\section{Active dose of a Gaussian implant clipped at the electrical solubility limit}

A buried Gaussian implant has dose $Q$, standard deviation $s$ and peak concentration $C_p$. Its dopants can be active up to a concentration $C_e$, with $C_p\ge C_e>0$. The active dose is then
\begin{equation}
N_a = 2aC_e + Q\,\mathrm{erfc}\!\left(\frac{a}{s\sqrt2}\right),
\qquad
a = s\sqrt{2\ln\frac{C_p}{C_e}} .
\label{eq:result}
\end{equation}
The first term counts the active atoms in the layer where the profile exceeds the limit. The second counts the atoms in the two tails outside this layer. The derivation below uses four premises and one-dimensional integrals.

\subsection{Premises and conventions}

Depth $x$ is measured from the wafer surface into the crystal. Concentrations are atoms per volume, and doses are atoms per wafer area. All quantities are uniform in the plane of the wafer.

\begin{enumerate}
\item \textbf{Gaussian profile.} After the anneal, the chemical concentration, which counts active and inactive dopants together, is
\begin{equation}
C(x)=C_p\exp\!\left[-\frac{(x-R)^2}{2s^2}\right],
\label{eq:profile}
\end{equation}
where $R$ is the depth of the peak.
\item \textbf{Fully buried.} Depth integrals run over the whole line, $-\infty<x<\infty$, and the integral of $C$ over that line is the dose $Q$.
\item \textbf{One active limit.} The limit $C_e$ has the same value at every depth.
\item \textbf{Clipping.} Where $C\le C_e$, all dopants are active. Where $C>C_e$, the active concentration equals $C_e$ and the excess is inactive. In one formula,
\begin{equation}
C_a(x)=\min\{C(x),\,C_e\}.
\label{eq:clip}
\end{equation}
\end{enumerate}

The complementary error function is defined by
\begin{equation}
\mathrm{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-v^2}\,dv,
\qquad \mathrm{erfc}(0)=1,
\label{eq:erfc}
\end{equation}
and $\mathrm{erf}(z)=1-\mathrm{erfc}(z)$.

\subsection{Step 1: link the peak to the dose}

Let $u=x-R$ be the distance from the peak. With $u=s\sqrt2\,v$ and $du=s\sqrt2\,dv$, the second premise gives
\begin{equation}
Q=\int_{-\infty}^{\infty}C_p\,e^{-u^2/(2s^2)}\,du
 =s\sqrt2\,C_p\int_{-\infty}^{\infty}e^{-v^2}\,dv
 =\sqrt{2\pi}\,s\,C_p ,
\label{eq:dose}
\end{equation}
because the last integral equals $\sqrt\pi$. Two of the three quantities $Q$, $s$ and $C_p$ therefore fix the third.

\subsection{Step 2: find where the profile meets the limit}

The profile equals the limit where
\begin{equation}
C_p\,e^{-u^2/(2s^2)}=C_e .
\end{equation}
Dividing by $C_p$ and taking the logarithm gives
\begin{equation}
u^2=2s^2\ln\frac{C_p}{C_e}.
\end{equation}
The right-hand side is not negative, since $C_p\ge C_e$. The solutions are $u=\pm a$, with $a$ as in \eqref{eq:result}.

The Gaussian decreases as $|u|$ grows. Hence $C>C_e$ for $|u|<a$, and $C<C_e$ for $|u|>a$. The clipped layer has width $2a$ and is centred on the peak.

\subsection{Step 3: integrate the active concentration}

By \eqref{eq:clip}, the integrand is $C_e$ inside the layer and $C$ outside it. The two tails are mirror images, so
\begin{equation}
N_a=\int_{-a}^{a}C_e\,du+2\int_a^\infty C_p\,e^{-u^2/(2s^2)}\,du .
\label{eq:split}
\end{equation}
The first integral is $2aC_e$. In the second, $u=s\sqrt2\,v$ moves the lower limit to $a/(s\sqrt2)$:
\begin{align}
2\int_a^\infty C_p\,e^{-u^2/(2s^2)}\,du
&=2s\sqrt2\,C_p\int_{a/(s\sqrt2)}^\infty e^{-v^2}\,dv \nonumber\\
&=2s\sqrt2\,C_p\,\frac{\sqrt\pi}{2}\,
\mathrm{erfc}\!\left(\frac{a}{s\sqrt2}\right)\nonumber\\
&=Q\,\mathrm{erfc}\!\left(\frac{a}{s\sqrt2}\right).
\label{eq:tail}
\end{align}
The last line uses \eqref{eq:dose}. Adding the two parts proves \eqref{eq:result}.

The inactive dose is the remainder,
\begin{equation}
N_i=Q-N_a=Q\,\mathrm{erf}\!\left(\frac{a}{s\sqrt2}\right)-2aC_e .
\end{equation}
It is the area between the Gaussian and the horizontal line at $C_e$.

If $C_p<C_e$, the profile never reaches the limit. Equation \eqref{eq:clip} then gives $C_a=C$ at every depth, and $N_a=Q$. By \eqref{eq:dose}, the dose that separates the two cases is
\begin{equation}
Q_c=\sqrt{2\pi}\,s\,C_e,
\qquad \frac{Q}{Q_c}=\frac{C_p}{C_e}.
\label{eq:threshold}
\end{equation}

\subsection{The active fraction depends on one ratio}

Define
\begin{equation}
t=\frac{a}{s\sqrt2}=\sqrt{\ln\frac{C_p}{C_e}},
\qquad C_e=C_p\,e^{-t^2}.
\end{equation}
The flat part, divided by the dose, becomes
\begin{equation}
\frac{2aC_e}{Q}
=\frac{2\sqrt2\,s\,t\,C_p\,e^{-t^2}}{\sqrt{2\pi}\,s\,C_p}
=\frac{2t}{\sqrt\pi}\,e^{-t^2}.
\end{equation}
The active fraction $f=N_a/Q$ is therefore
\begin{equation}
f(t)=\mathrm{erfc}(t)+\frac{2t}{\sqrt\pi}\,e^{-t^2}.
\label{eq:fraction}
\end{equation}
Two implants with the same $C_p/C_e$ have the same active fraction, whatever their widths.

The derivative shows how the fraction changes:
\begin{equation}
f'(t)=-\frac{2}{\sqrt\pi}e^{-t^2}+\frac{2}{\sqrt\pi}e^{-t^2}
-\frac{4t^2}{\sqrt\pi}e^{-t^2}
=-\frac{4t^2}{\sqrt\pi}\,e^{-t^2}.
\label{eq:slope}
\end{equation}
This is negative for $t>0$. Since $f(0)=1$ and both terms of \eqref{eq:fraction} vanish as $t\to\infty$, the fraction falls steadily from 1 towards 0 as $C_p/C_e$ rises from 1.

Just above the threshold, $e^{-t^2}$ can be replaced by its leading term, 1. Integrating \eqref{eq:slope} from 0 then gives
\begin{equation}
1-f\simeq\frac{4t^3}{3\sqrt\pi}
=\frac{4}{3\sqrt\pi}\left(\ln\frac{C_p}{C_e}\right)^{3/2}.
\end{equation}
The inactive fraction thus starts with zero slope in $\ln(C_p/C_e)$. The clipped cap is both thin and low there.

\subsection{A second route: add horizontal slices}

The same area can be built from horizontal slices. At a concentration level $c<C_p$, the profile lies above $c$ over the width
\begin{equation}
w(c)=2s\sqrt{2\ln\frac{C_p}{c}} ,
\end{equation}
by the argument of Step 2 with $c$ in place of $C_e$. Clipping keeps the slices from $c=0$ to $c=C_e$. The order of integration may be exchanged because the integrand is nonnegative, so
\begin{equation}
N_a=\int_0^{C_e}w(c)\,dc .
\label{eq:slices}
\end{equation}
Substitute $c=C_p\,e^{-v^2}$. Then $w=2\sqrt2\,s\,v$ and $dc=-2vC_p\,e^{-v^2}dv$. The level $c=C_e$ corresponds to $v=t$, and $c\to0$ corresponds to $v\to\infty$:
\begin{equation}
N_a=4\sqrt2\,s\,C_p\int_t^\infty v^2e^{-v^2}\,dv .
\end{equation}
Integration by parts, with $v\,e^{-v^2}=-\tfrac12\,d(e^{-v^2})/dv$, gives
\begin{equation}
\int_t^\infty v^2e^{-v^2}\,dv
=\frac{t}{2}e^{-t^2}+\frac12\int_t^\infty e^{-v^2}\,dv
=\frac{t}{2}e^{-t^2}+\frac{\sqrt\pi}{4}\,\mathrm{erfc}(t).
\end{equation}
Multiplication by the prefactor yields $2\sqrt2\,s\,t\,C_p\,e^{-t^2}=2aC_e$ for the first term and $\sqrt{2\pi}\,s\,C_p\,\mathrm{erfc}(t)=Q\,\mathrm{erfc}(t)$ for the second. Both routes give \eqref{eq:result}.

\subsection{Response to the limit, the dose and the width}

\paragraph{Active limit.} Hold $Q$ and $s$ fixed. Differentiating \eqref{eq:slices} with respect to its upper end gives
\begin{equation}
\frac{\partial N_a}{\partial C_e}=w(C_e)=2a .
\label{eq:dCe}
\end{equation}
A small rise in the limit adds one thin slice as wide as the clipped layer.

\paragraph{Dose.} Now hold $s$ and $C_e$ fixed. The half-width $a$ depends on $Q$ through $C_p$, so the chain rule gives
\begin{equation}
\frac{\partial N_a}{\partial Q}
=\mathrm{erfc}(t)+\frac{\partial a}{\partial Q}
\left[2C_e-\frac{2Q}{\sqrt{2\pi}\,s}\,e^{-t^2}\right].
\end{equation}
By \eqref{eq:dose}, the second term in the bracket is $2C_p\,e^{-t^2}=2C_e$. The bracket vanishes, leaving
\begin{equation}
\frac{\partial N_a}{\partial Q}=\mathrm{erfc}(t).
\label{eq:dQ}
\end{equation}
Extra dopants add to the active dose where they land in the tails. Since $t$ grows with $Q$, each further increment of dose activates a smaller share than the one before. The active dose nevertheless has no upper bound in this model: $N_a\ge2aC_e$, and $a$ grows without bound as $Q\to\infty$.

\paragraph{Width.} Write $N_a=Qf(t)$ with $t^2=\ln[Q/(\sqrt{2\pi}\,s\,C_e)]$. At fixed $Q$, the width and the limit enter through their product $sC_e$. A small relative change in either has the same effect:
\begin{equation}
\frac{\partial\ln N_a}{\partial\ln s}
=\frac{\partial\ln N_a}{\partial\ln C_e}
=\frac{2aC_e}{N_a}.
\label{eq:sensitivity}
\end{equation}
This sensitivity is the flat part's share of the active dose.

\subsection{What the surface removes}

The fully buried premise includes the piece of the Gaussian at $x<0$. To find its contribution, keep $Q$ as the area of the uncut Gaussian and cut the profile at $x=0$, which is $u=-R$. If $R\ge a$, the removed piece lies in a tail, where all dopants are active. It contributes
\begin{equation}
\Delta N=\int_{-\infty}^{-R}C_p\,e^{-u^2/(2s^2)}\,du
=\frac{Q}{2}\,\mathrm{erfc}\!\left(\frac{R}{s\sqrt2}\right).
\label{eq:surface}
\end{equation}
The active dose inside the crystal is then $N_a-\Delta N$.

\subsection{Illustration: phosphorus in germanium}

Consider a 60 keV phosphorus implant in germanium with a dose $Q$ of 2 × 10¹⁵ cm$^{-2}$. The model assumes a peak depth $R$ of 70 nm, a standard deviation $s$ of 30 nm and an active limit $C_e$ of 5 × 10¹⁹ cm$^{-3}$. It also assumes that the anneal neither broadens the profile nor removes dopants. The energy enters through the assumed $R$ and $s$. The results below belong to this model.

\begin{enumerate}
\item \textbf{Peak.} Equation \eqref{eq:dose} gives a peak concentration $C_p$ of 2.66 × 10²⁰ cm$^{-3}$. The ratio $C_p/C_e$ is 5.32, so the profile is clipped. By \eqref{eq:threshold}, clipping starts at a dose of 3.76 × 10¹⁴ cm$^{-2}$.
\item \textbf{Clipped layer.} The half-width $a$ is 54.8 nm, and $t$ is 1.29. The layer extends from a depth of 15.2 nm to 125 nm, so it lies wholly inside the crystal.
\item \textbf{Two contributions.} The flat part $2aC_e$ is 5.48 × 10¹⁴ cm$^{-2}$. The tails contribute 1.35 × 10¹⁴ cm$^{-2}$.
\item \textbf{Active dose.} Their sum is
\begin{center}
$N_a$ = 6.83 × 10¹⁴ cm$^{-2}$,
\end{center}
which is 34.2 per cent of the implanted dose. The inactive dose is 1.32 × 10¹⁵ cm$^{-2}$.
\end{enumerate}

Equation \eqref{eq:dQ} shows that 6.75 per cent of a small additional dose would become active at unchanged $s$ and $C_e$. By \eqref{eq:sensitivity}, a small relative error in the assumed $s$ or $C_e$ passes into $N_a$ multiplied by 0.802.

The active dose follows the line of full activation up to $Q_c$, then falls below it and rises ever more slowly. The curves show both doses against the implanted dose $Q$ for the fully buried profile, with $s$ fixed at 30 nm and $C_e$ at 5 × 10¹⁹ cm$^{-3}$. The vertical gap between them is the inactive dose.

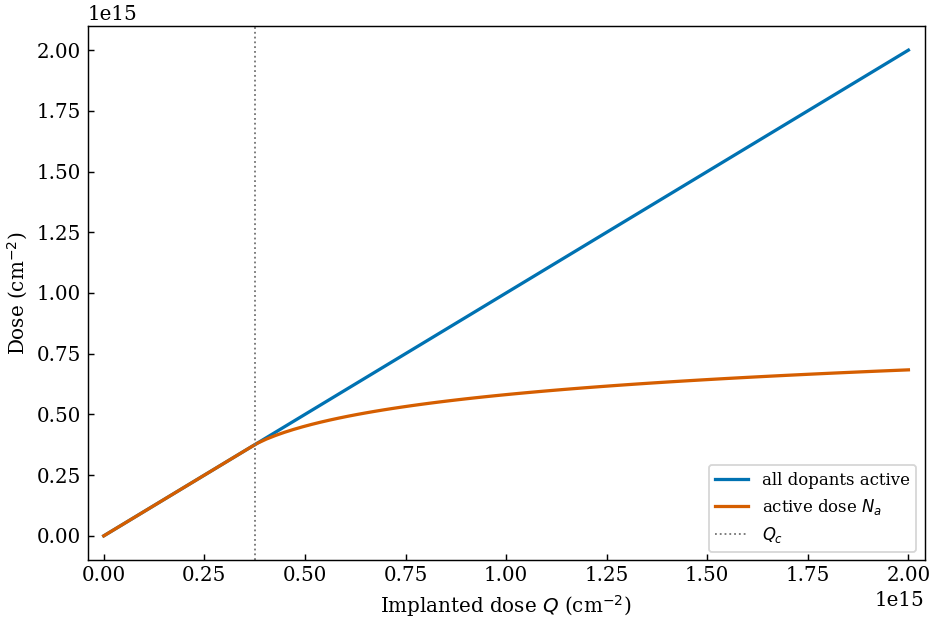

Equation \eqref{eq:surface} gives a surface contribution $\Delta N$ of 1.96 × 10¹³ cm$^{-2}$, or 2.87 per cent of $N_a$. Cutting the same Gaussian at the surface leaves an active dose of 6.64 × 10¹⁴ cm$^{-2}$.